\section*{Comments on the vacancy entropy $4k_{\mathrm B}\ln 2$}

Let every atom of a diamond lattice be bound to its four nearest neighbours by central springs of stiffness $\kappa$, and let each atom vibrate classically while all others rest at their sites. An unrelaxed vacancy in this model of silicon has the vibrational formation entropy
\begin{equation}
S_f = 4k_{\mathrm B}\ln 2 .
\label{eq:unrelaxed}
\end{equation}
The comments below supply the steps behind this line, extend it to relaxed back bonds, and then use it to predict responses.

\paragraph{``Formation'': what is compared with what.}
The atom taken from the vacant site is not lost. It is placed on a site where it counts as a bulk atom, so the crystal has the same number of atoms before and after. With $S_i$ the vibrational entropy of atom $i$ in the crystal with the vacancy, and $S_{\mathrm b}$ that of a bulk atom,
\begin{equation}
S_f=\sum_i \left(S_i-S_{\mathrm b}\right).
\end{equation}
The relocated atom contributes zero, and so does every atom whose springs are unchanged. The entropy of choosing the vacant site among all sites is counted separately and is not part of $S_f$.

\paragraph{``Central springs'': why a bulk atom is isotropic.}
The springs are unstressed at the equilibrium sites. A small displacement $\mathbf u$ changes the length of a spring along the unit vector $\mathbf n$ by $\mathbf n\cdot\mathbf u$ to first order, so its energy is $\frac12\kappa(\mathbf n\cdot\mathbf u)^2$ to second order. The four bond directions can be written
\begin{equation}
\frac{(1,1,1)}{\sqrt3},\quad \frac{(1,-1,-1)}{\sqrt3},\quad
\frac{(-1,1,-1)}{\sqrt3},\quad \frac{(-1,-1,1)}{\sqrt3}.
\end{equation}
In the sum of the four products $\mathbf n\mathbf n^{\mathsf T}$ the off-diagonal elements cancel, and each diagonal element is $4\times\frac13$. The stiffness matrix of a bulk atom is therefore
\begin{equation}
K_0=\kappa\sum_{j=1}^{4}\mathbf n_j\mathbf n_j^{\mathsf T}=\frac{4\kappa}{3}\,I ,
\qquad \omega_0^2=\frac{4\kappa}{3m},
\end{equation}
with $m$ the atomic mass and three equal frequencies $\omega_0$.

\paragraph{``One spring is cut'': why one frequency is halved.}
A neighbour of the vacancy loses the spring along $\mathbf n_1$, which points to the empty site. Its stiffness matrix becomes
\begin{equation}
K_1=\kappa\left(\frac43 I-\mathbf n_1\mathbf n_1^{\mathsf T}\right).
\end{equation}
Across $\mathbf n_1$ the stiffness stays $4\kappa/3$, for two modes. Along $\mathbf n_1$ it falls to $\kappa/3$. The same value follows from the three surviving springs: each has a direction cosine of magnitude $\frac13$ with $\mathbf n_1$, and $3\times\frac19=\frac13$. The stiffness along the cut bond is thus a quarter of its bulk value, and the frequency is half.

\paragraph{``Classical'': why temperature and mass drop out.}
The partition function of a classical mode, with phase space measured in units of $2\pi\hbar$, is $k_{\mathrm B}T/\hbar\omega$. Its entropy is
\begin{equation}
S(\omega)=k_{\mathrm B}\left[1+\ln\frac{k_{\mathrm B}T}{\hbar\omega}\right].
\end{equation}
Each atom has three modes in both crystals, so the terms with $T$ and $\hbar$ cancel in the difference. The masses cancel as well, and what remains is a ratio of determinants:
\begin{equation}
S_f=-\frac{k_{\mathrm B}}{2}\sum_i\ln\frac{\det K_i}{\det K_0}.
\label{eq:det}
\end{equation}
For each of the four neighbours the ratio is $\frac14$. Their sum is $4\times\frac12k_{\mathrm B}\ln4$, which is Eq.~(\ref{eq:unrelaxed}).

\paragraph{``Relaxation changes the back bonds'': a spring has two ends.}
Let relaxation multiply the stiffness of the three back bonds of each neighbour by $s>0$. The model keeps the bond directions, leaves the springs unstressed at the new sites, and changes no other spring. For a first neighbour the whole matrix $K_1$ is multiplied by $s$, so its determinant ratio is $s^3/4$.

The other end of each back bond is held by a second neighbour of the vacancy. If the first neighbours sit at $\mathbf a_i$, the second neighbours sit at $\mathbf a_i-\mathbf a_j$ with $i\neq j$. These are twelve different sites, each attached to one first neighbour. Such an atom has one altered spring, along $\mathbf m$ say:
\begin{equation}
K_2=\kappa\left[\frac43 I+(s-1)\,\mathbf m\mathbf m^{\mathsf T}\right],
\qquad \frac{\det K_2}{\det K_0}=\frac{1+3s}{4}.
\end{equation}
Equation~(\ref{eq:det}) with four atoms of the first kind and twelve of the second gives
\begin{equation}
S_f(s)=4k_{\mathrm B}\ln2-6k_{\mathrm B}\ln s-6k_{\mathrm B}\ln\frac{1+3s}{4}.
\label{eq:full}
\end{equation}
The second term belongs to the first neighbours and the third to the second neighbours. Both vanish at $s=1$.

\paragraph{``The entropy raises the concentration'': by how much.}
For dilute vacancies with one state per site and formation energy $E_f$, the equilibrium site fraction is
\begin{equation}
x_V=e^{S_f/k_{\mathrm B}}\,e^{-E_f/k_{\mathrm B}T}.
\end{equation}
At $s=1$ the model gives $S_f=$ 2.77 $k_{\mathrm B}$, or 0.239 meV/K, and the entropy factor is $2^4=16$. At an annealing temperature of 1300 K the term $TS_f$ lowers the formation free energy by 0.311 eV.

\section*{A question of response}

Start from the unrelaxed vacancy, $s=1$, in the classical limit. One condition is changed at a time:
\begin{enumerate}
\item all springs of the crystal are stiffened by a common factor $g$, or all atoms are replaced by a heavier isotope;
\item the back bonds soften to an assumed $s=$ 0.8;
\item the back bonds stiffen to an assumed $s=$ 1.2;
\item the temperature is lowered to 300 K and the modes are treated as quantum oscillators;
\item an atom next to the vacancy is removed too.
\end{enumerate}
In which direction does the formation entropy move, and how far?

\paragraph{Change 1: everything stiffer, or everything heavier.}
\emph{Reasoning.} The formation entropy compares atoms near the vacancy with bulk atoms. A change that multiplies all frequencies by the same factor shifts both entropies equally. The predicted effect is zero.

\emph{Calculation.} A common factor $g$ multiplies $\det K_i$ and $\det K_0$ by $g^3$ each, and the ratio in Eq.~(\ref{eq:det}) stays the same. The mass does not appear in that equation. The entropy remains $4k_{\mathrm B}\ln2$.

\paragraph{Change 2: softer back bonds.}
\emph{Reasoning.} Softer springs allow wider excursions, so the entropy rises. For the size, count modes. The twelve modes of the first neighbours follow $s$ fully. Each second neighbour has one affected mode, in which the altered spring supplies $\kappa$ out of $4\kappa/3$, so this mode follows $s$ with weight $\frac34$. Since entropy changes by $-\frac12k_{\mathrm B}$ times the relative change of stiffness,
\begin{equation}
\Delta S_f\approx-\frac{k_{\mathrm B}}2\left(12+12\times\frac34\right)(s-1)
=-\frac{21}{2}\,k_{\mathrm B}(s-1).
\label{eq:linear}
\end{equation}
This predicts a rise of 2.10 $k_{\mathrm B}$.

\emph{Calculation.} Equation~(\ref{eq:full}) gives a rise of 2.31 $k_{\mathrm B}$, to $S_f=$ 5.09 $k_{\mathrm B}$. The entropy factor in $x_V$ grows from 16 to 162 if $E_f$ is held fixed.

\paragraph{Change 3: stiffer back bonds.}
\emph{Reasoning.} The sign reverses, and Eq.~(\ref{eq:linear}) predicts a fall of 2.10 $k_{\mathrm B}$. The curvature tells on which side the estimate errs:
\begin{equation}
\frac{1}{k_{\mathrm B}}\frac{d^2S_f}{ds^2}=\frac{6}{s^2}+\frac{54}{(1+3s)^2}>0 .
\end{equation}
The curve lies above its tangent at $s=1$. The true fall is therefore smaller than the estimate, just as the true rise in Change 2 is larger.

\emph{Calculation.} The fall is 1.93 $k_{\mathrm B}$, and $S_f=$ 0.840 $k_{\mathrm B}$ remains. Further stiffening brings the entropy to zero when $s(1+3s)/4=2^{2/3}$. The positive root is
\begin{equation}
s_0=\frac{-1+\sqrt{1+48\times2^{2/3}}}{6},
\end{equation}
which is 1.30. There the stiffer back bonds cancel the gain from the four cut springs. Beyond $s_0$ the formation entropy is negative, because $S_f(s)$ decreases throughout.

The formation entropy $S_f$ of the single vacancy in the classical limit, in units of $k_{\mathrm B}$, is plotted against the back-bond factor $s$, together with the linear estimate of Eq.~(\ref{eq:linear}) added to the unrelaxed value. The full curve touches the straight line at $s=1$ and lies above it on both sides, so the estimate reaches zero before $s_0$.

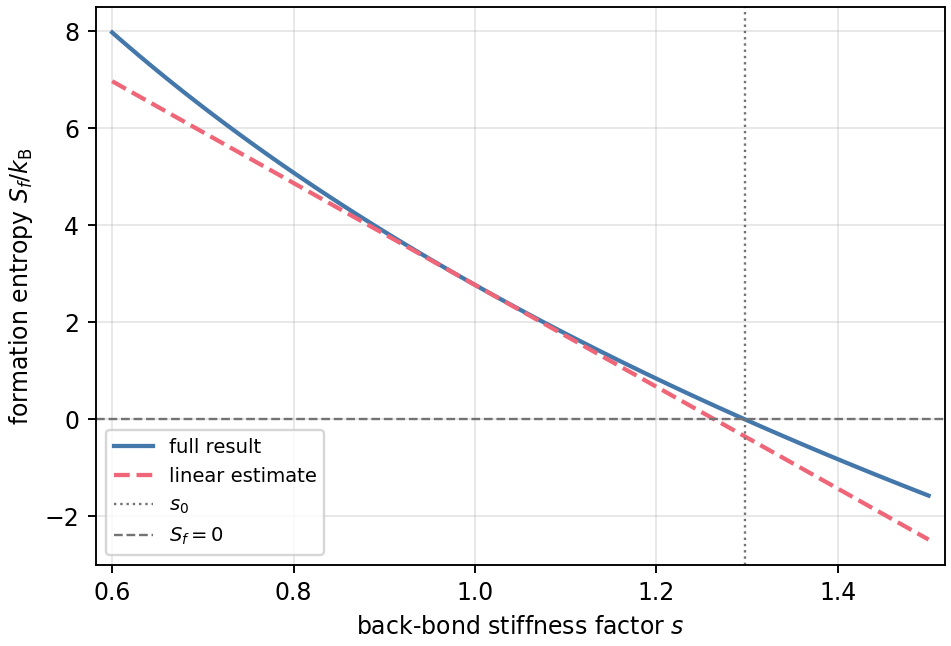

\paragraph{Change 4: a lower temperature.}
\emph{Reasoning.} With $x=\hbar\omega/k_{\mathrm B}T$, a quantum mode has the heat capacity
\begin{equation}
C=k_{\mathrm B}\left[\frac{x/2}{\sinh(x/2)}\right]^2 ,
\end{equation}
which decreases with $x$. The softened mode has the larger heat capacity. From $T\,dS/dT=C$ it follows that $S_f$ increases with temperature, so cooling lowers it. The size follows from the entropy of one mode and its expansion for small $x$:
\begin{equation}
\frac{S}{k_{\mathrm B}}=\frac{x}{e^x-1}-\ln\left(1-e^{-x}\right)
=1-\ln x+\frac{x^2}{24}+O(x^4).
\label{eq:quantum}
\end{equation}
In each of four modes $x_0=\hbar\omega_0/k_{\mathrm B}T$ is replaced by $x_0/2$, hence
\begin{equation}
S_f=4k_{\mathrm B}\ln2-\frac{k_{\mathrm B}x_0^2}{8}+O(x_0^4).
\end{equation}

A frequency is now needed. In the zone-centre optical mode the two sublattices move by $\mathbf u$ and $-\mathbf u$. The relative displacement is $2\mathbf u$, the restoring force on an atom is doubled, and $\omega_{\mathrm{opt}}=\sqrt2\,\omega_0$. The spring of the model is fixed by setting $\omega_{\mathrm{opt}}/2\pi c$ equal to the compiled optical phonon value for silicon, 517 cm$^{-1}$ (Ioffe Institute). At 300 K this gives $x_0=$ 1.75, and the leading term predicts a fall of 0.384 $k_{\mathrm B}$.

\emph{Calculation.} The closed form in Eq.~(\ref{eq:quantum}) gives a fall of 0.350 $k_{\mathrm B}$ from the classical value, to $S_f=$ 2.42 $k_{\mathrm B}$. At 1300 K the fall is 0.0204 $k_{\mathrm B}$. Here the common factor $g$ of Change 1 does matter: since $x_0^2$ is proportional to $\kappa/m$, stiffening all springs multiplies the leading fall by $g$, and a heavier isotope reduces it.

\paragraph{Change 5: a second vacancy next to the first.}
\emph{Reasoning.} A second vacancy far away would add another $4k_{\mathrm B}\ln2$. Next to the first it adds less. The atom removed was itself a neighbour with a softened mode, and its extra $k_{\mathrm B}\ln2$ disappears when it moves to a bulk site. Its three other neighbours each lose one spring and gain $k_{\mathrm B}\ln2$. The predicted rise is $2k_{\mathrm B}\ln2$, half of what the first vacancy brought.

\emph{Calculation.} The divacancy has six neighbours, three on each sublattice. A spring joins atoms of different sublattices, and each sublattice has one empty site, so each of the six loses one spring. Equation~(\ref{eq:det}) gives
\begin{equation}
S_f^{(2)}=6k_{\mathrm B}\ln2 ,\qquad
S_f^{(2)}-2S_f=-2k_{\mathrm B}\ln2 .
\end{equation}
The divacancy has an entropy of 4.16 $k_{\mathrm B}$, a rise of 1.39 $k_{\mathrm B}$ over the single vacancy. Pairing two separate vacancies costs the same amount, so the vibrational factor in the mass-action constant for pairing is $e^{-2\ln2}=\frac14$.